\section*{Streaking from comparator kickback on a shared ramp}

\textbf{Student:} All the columns of an image sensor row compare their signals with the same ramp. Each column has its own comparator and its own held voltage. How can the light on one pixel change the number reported for another?

\textbf{Lecturer:} Through the ramp node. Let column $k$ hold a voltage $v_k>0$, and let the node voltage $y(t)$ rise at the rate $s>0$ when nothing disturbs it. The column decides at the time $t_k$ when $y$ first reaches $v_k$. A counter notes $t_k$, and the converter reports
\begin{equation}
u_k = s\,t_k . \label{eq:report}
\end{equation}
The comparator then toggles, and this toggle removes a charge $Q>0$ from the ramp node. Anything that shifts $y$ shifts the decision times of the columns that are still waiting.

\textbf{Student:} Which premises go into that? I would like to know what I am agreeing to.

\textbf{Lecturer:} There are five.
\begin{enumerate}
\item The node has capacitance $C$ and is driven through a resistance $R$, so its time constant is $T=RC$.
\item Each toggle removes the same charge $Q$ at once, directly after the decision.
\item A comparator that has decided stays latched until the next row.
\item Comparators have no noise, offset or delay.
\item Before the first decision of a row, the node follows its undisturbed ramp.
\end{enumerate}
The sign convention is that $Q$ counts charge taken away, so a kick pulls a rising ramp back.

\subsection*{The undisturbed ramp}

\textbf{Student:} A node behind a resistor lags behind its driver. Doesn't that lag already spoil $u_k=s\,t_k$?

\textbf{Lecturer:} It is a constant, and the choice of time origin absorbs it. Let the driver voltage be $s(t+T)$. Between toggles, the current through $R$ charges the node:
\begin{equation}
C\,\frac{dy}{dt}=\frac{s(t+T)-y}{R}. \label{eq:node}
\end{equation}
Insert $y=st$. The left side is $Cs$, and the right side is $sT/R=sC$. So $y=st$ is a solution, and by premise 5 it is the one the node follows before the first decision. A column that meets this ramp decides at $t_k=v_k/s$ and reports $u_k=v_k$.

\subsection*{What the toggles add}

\textbf{Student:} Now let columns toggle at times $t_i$.

\textbf{Lecturer:} Each toggle adds a current pulse of area $-Q$ to the right side of (\ref{eq:node}). Write the node voltage as the clean ramp minus a deficit,
\begin{equation}
y(t)=st-d(t). \label{eq:deficit}
\end{equation}
Then
\begin{equation}
C\left(s-\frac{dd}{dt}\right)=\frac{sT+d}{R}-Q\sum_i\delta(t-t_i).
\end{equation}
The terms $Cs$ and $sT/R$ are equal and cancel. Dividing the rest by $-C$ gives
\begin{equation}
\frac{dd}{dt}+\frac{d}{T}=\frac{Q}{C}\sum_i\delta(t-t_i). \label{eq:dode}
\end{equation}
The ramp rate has dropped out, because the circuit is linear.

\textbf{Student:} And the solution?

\textbf{Lecturer:} Multiply by $e^{t/T}$. The left side becomes a total derivative:
\begin{equation}
\frac{d}{dt}\left(d\,e^{t/T}\right)=\frac{Q}{C}\sum_i e^{t_i/T}\,\delta(t-t_i).
\end{equation}
Integrate from the start of the row, where $d=0$, up to $t$. Each toggle before $t$ contributes its factor $e^{t_i/T}$, and later toggles contribute nothing. Hence
\begin{equation}
d(t)=\frac{Q}{C}\sum_{t_i<t}e^{-(t-t_i)/T}. \label{eq:sum}
\end{equation}

\textbf{Student:} That is a voltage on the node. I asked about the number that is reported.

\textbf{Lecturer:} At the decision, $y(t_k)=v_k$, with $y$ taken just before the column's own kick. By (\ref{eq:deficit}) this reads $s\,t_k-d(t_k)=v_k$, and with (\ref{eq:report})
\begin{equation}
u_k-v_k=d(t_k). \label{eq:error}
\end{equation}
The reported value is too high by the deficit that the column meets. The column's own kick is absent from it, since that kick follows the decision and the comparator is latched.

\subsection*{Which columns disturb which}

\textbf{Student:} The times in (\ref{eq:sum}) are themselves shifted by kicks. Couldn't two columns swap their order, so that I no longer know who disturbs whom?

\textbf{Lecturer:} Look at the slope of the node between toggles. There $dd/dt=-d/T$, so
\begin{equation}
\frac{dy}{dt}=s+\frac{d}{T}>0 .
\end{equation}
The node rises continuously between toggles, and its jumps go downward. To reach a level for the first time, it must have passed every lower level before. So the columns decide in the order of their held voltages, and the toggles before $t_k$ belong to the columns with $v_i<v_k$.

\textbf{Student:} What if two columns hold the same voltage?

\textbf{Lecturer:} The node reaches that voltage at one instant, and both decide before either kick acts. They don't disturb each other, and their kicks add for everyone above them.

\textbf{Student:} Then I can remove the times altogether?

\textbf{Lecturer:} Yes. From (\ref{eq:report}), $(t_k-t_i)/T=(u_k-u_i)/(sT)$. Define the reach
\begin{equation}
L=sT, \label{eq:reach}
\end{equation}
the voltage that the clean ramp covers in one time constant. Equations (\ref{eq:sum}) and (\ref{eq:error}) become
\begin{equation}
u_k=v_k+\frac{Q}{C}\sum_{v_i<v_k}e^{-(u_k-u_i)/L}. \label{eq:row}
\end{equation}
This is the row equation. Its exponents contain reported voltages, which are the shifted ones.

\textbf{Student:} The unknown $u_k$ stands on both sides. Who says that there is one answer?

\textbf{Lecturer:} Work upward from the lowest level, where the sum is empty and $u_k=v_k$. For a higher level, the $u_i$ below it are known. Consider
\begin{equation}
F(u)=u-v_k-\frac{Q}{C}\sum_{v_i<v_k}e^{-(u-u_i)/L}.
\end{equation}
Its derivative is 1 plus a sum of positive terms, so $F$ increases. Let $u_m$ be the latest report among the lower columns. There, $F(u_m)$ equals the node voltage just after the kicks at $t_m$, minus $v_k$. That node voltage lies below $v_m$, and $v_m<v_k$, so $F(u_m)<0$. For large $u$, $F$ grows without bound. It therefore crosses zero once above $u_m$, and that crossing is $u_k$.

\subsection*{The streak}

\textbf{Student:} Show me a streak, then, and not a list of coupled equations.

\textbf{Lecturer:} Compare two rows. In both, a test pixel holds $v_0+g$ with $g>0$. In the first row, $M$ columns image a uniform patch and hold $v_0$. In the second, these $M$ columns hold voltages above the test pixel. All remaining columns hold voltages above the test pixel in both rows.

In the second row nothing lies below the test pixel, so it reports $v_0+g$. In the first row the patch decides first and undisturbed, with $u=v_0$. Write the test pixel's report as $v_0+g+D$ and the summed kick as
\begin{equation}
K=\frac{MQ}{C}.
\end{equation}
The row equation (\ref{eq:row}) then gives
\begin{equation}
D=K\,e^{-(g+D)/L}. \label{eq:implicit}
\end{equation}
Two pixels with equal signals differ by $D$ because of what else is in their rows. Every pixel of the first row that holds $v_0+g$ decides at the same instant and gets the same $D$. The shift therefore runs along the row, and that is the streak.

\textbf{Student:} Can you solve (\ref{eq:implicit})?

\textbf{Lecturer:} Put $w=D/L$ and multiply by $e^{w}/L$:
\begin{equation}
w\,e^{w}=\frac{K}{L}\,e^{-g/L}.
\end{equation}
The Lambert function $W(x)$ is, for $x>0$, the positive solution of $We^{W}=x$. So
\begin{equation}
D=L\,W\!\left(\frac{K}{L}\,e^{-g/L}\right). \label{eq:streak}
\end{equation}

\textbf{Student:} Why not put the undisturbed decision time into (\ref{eq:sum}) and read off $K e^{-g/L}$?

\textbf{Lecturer:} Because the test pixel decides later than that, and the node uses the extra time to recover. Call your estimate $D_0=Ke^{-g/L}$. Dividing (\ref{eq:implicit}) by it gives
\begin{equation}
\frac{D}{D_0}=e^{-D/L}. \label{eq:ratio}
\end{equation}
The ratio is below 1, so $D_0$ is too large. Since $D<K$, the ratio is also above $e^{-K/L}$. Your estimate thus becomes correct in the limit $K/L\to0$.

\textbf{Student:} And a pixel below the patch?

\textbf{Lecturer:} It has decided before the patch toggles, so the patch leaves it alone. The disturbance acts upward in held voltage. There it stays below $Ke^{-g/L}$, a bound that falls by a factor $e$ for each further reach $L$.

\subsection*{A patch that is not uniform}

\textbf{Student:} You gave $M$ columns the same voltage. Spread them out, and surely the streak has to weaken?

\textbf{Lecturer:} Let the patch levels lie between $v_0-h$ and $v_0$. Deficits aren't negative, so every patch column reports $u_i\ge v_0-h$. Its distance from the test pixel's report is then at most $g+h+D$, and (\ref{eq:row}) yields
\begin{equation}
D\ge K\,e^{-(g+h+D)/L}.
\end{equation}
Multiply by $e^{D/L}/L$. Since $we^{w}$ increases with $w>0$,
\begin{equation}
D\ge L\,W\!\left(\frac{K}{L}\,e^{-(g+h)/L}\right). \label{eq:lower}
\end{equation}
A spread $h$ can do no more than an additional gap $h$ would do.

\textbf{Student:} That is a floor. Does the streak come down towards it?

\textbf{Lecturer:} Take half the patch at $v_0-h$ and half at $v_0$. The lower half delays the upper half by a deficit $d_2$, which follows from (\ref{eq:streak}) with $K/2$ for $K$ and $h$ for $g$:
\begin{equation}
d_2=L\,W\!\left(\frac{K}{2L}\,e^{-h/L}\right).
\end{equation}
The reports of the two halves are $v_0-h$ and $v_0+d_2$. For the test pixel, with $d_2$ known, the same steps give
\begin{equation}
D=L\,W\!\left(\frac{K}{2L}\left[e^{-(g+h)/L}+e^{-(g-d_2)/L}\right]\right). \label{eq:split}
\end{equation}
The first term is weaker than for a uniform patch, and the second is stronger, because the upper half kicks later. The numbers decide which one wins.

\subsection*{Does a slow ramp help?}

\textbf{Student:} A slow ramp gives the node more time to recover. Isn't high gain then the safe setting?

\textbf{Lecturer:} In volts, your argument holds at fixed $K$, $g$ and $T$. Suppose that $s$ rises while $D$ does not. Then $(g+D)/(sT)$ falls, so the right side of (\ref{eq:implicit}) rises, and $D$ must rise after all. This contradiction shows that $D$ grows with $s$, and that a slower ramp has the smaller shift in volts.

But the converter delivers counts. With counter period $P$, one count stands for the voltage $sP$, and a slower ramp gives more counts per volt. Before rounding to whole counts, the shift is
\begin{equation}
N=\frac{D}{sP}=\frac{T}{P}\,W\!\left(\frac{K}{g}\,z\,e^{-z}\right),\qquad z=\frac{g}{sT}. \label{eq:counts}
\end{equation}

\textbf{Student:} So $z$ carries the ramp rate. Which way does $N$ go?

\textbf{Lecturer:} Both ways. $W$ increases with its argument, and
\begin{equation}
\frac{d}{dz}\left(z\,e^{-z}\right)=(1-z)\,e^{-z}
\end{equation}
changes sign from plus to minus at $z=1$. The count shift is largest when the reach equals the gap:
\begin{equation}
sT=g,\qquad N_{\max}=\frac{T}{P}\,W\!\left(\frac{K}{e\,g}\right). \label{eq:peak}
\end{equation}
Slowing the ramp raises the count shift as long as $sT>g$ and lowers it once $sT<g$.

\textbf{Student:} One more escape. I convert each pixel's reset level first and subtract it. Doesn't that remove the streak?

\textbf{Lecturer:} Let the reset levels be the same in the two rows. The reset conversion then has the same decisions and the same errors in both, and you subtract the same number from both test pixels. Their difference is still $D$.

\subsection*{Numbers for a slow ramp}

\textbf{Student:} Then put in numbers, for high gain.

\textbf{Lecturer:} The ramp rises at 0.05~V per $\mu$s, and the node recovers with $T=$ 30~ns. For a model sensor, assume $Q=$ 0.1~fC per toggle, $C=$ 100~pF and a counter period $P=$ 2~ns. Let the patch cover $M=$ 2000 columns, and let the test pixel lie $g=$ 1~mV above it.

One toggle moves the node by $Q/C=$ 1~$\mu$V, and the whole patch moves it by $K=$ 2~mV. The reach is $L=$ 1.50~mV. Equation (\ref{eq:streak}) gives
\begin{equation}
D=0.661\ \mathrm{mV},\qquad N=6.61\ \mathrm{counts}.
\end{equation}
The estimate with the undisturbed decision time would have been $D_0=$ 1.03~mV.

\textbf{Student:} And with a ramp ten times as fast?

\textbf{Lecturer:} Keep everything else.

\begin{center}
\begin{tabular}{lcc}
 & slow ramp & fast ramp\\
\hline
$s$ (V per $\mu$s) & 0.05 & 0.500\\
$L$ (mV) & 1.50 & 15\\
$D$ (mV) & 0.661 & 1.67\\
$N$ (counts) & 6.61 & 1.67
\end{tabular}
\end{center}

The slow ramp has the smaller shift in volts and the larger one in counts. By (\ref{eq:peak}), the count shift for this gap peaks at $s=$ 0.0333~V per $\mu$s, where it is 6.95 counts. The slow ramp of the table is still faster than that, so slowing it down to this rate would make the streak stronger in counts.

Compare the count shift $N$ for gaps $g$ of 0.5, 1 and 2~mV as the ramp rate varies, with $K=$ 2~mV, $T=$ 30~ns and $P=$ 2~ns held fixed. Each curve rises to a single peak and falls again, and a smaller gap puts a higher peak at a slower ramp. The vertical line marks $sT=g$ for the gap of 1~mV.

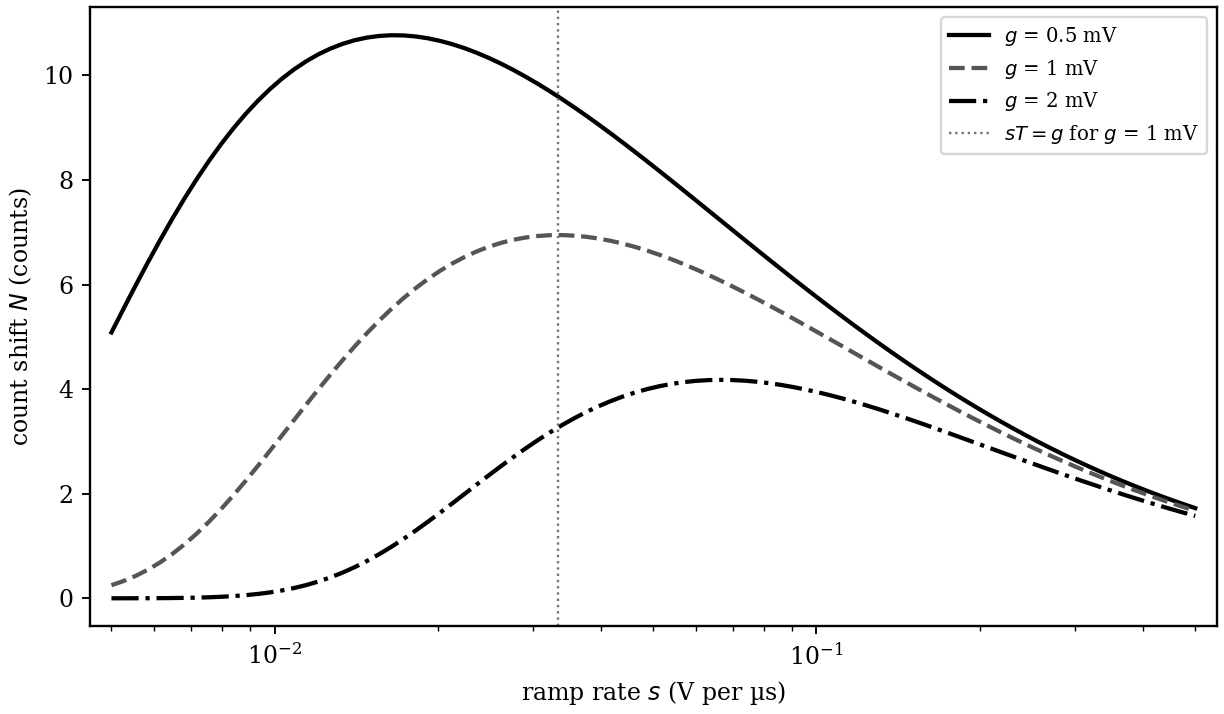

\textbf{Student:} And my spread-out patch?

\textbf{Lecturer:} Put half of it $h=$ 0.5~mV lower. The floor (\ref{eq:lower}) is 0.520~mV, but (\ref{eq:split}) gives 0.688~mV, more than the 0.661~mV of the uniform patch. In this model row, the later kick of the upper half outweighs the earlier kick of the lower half.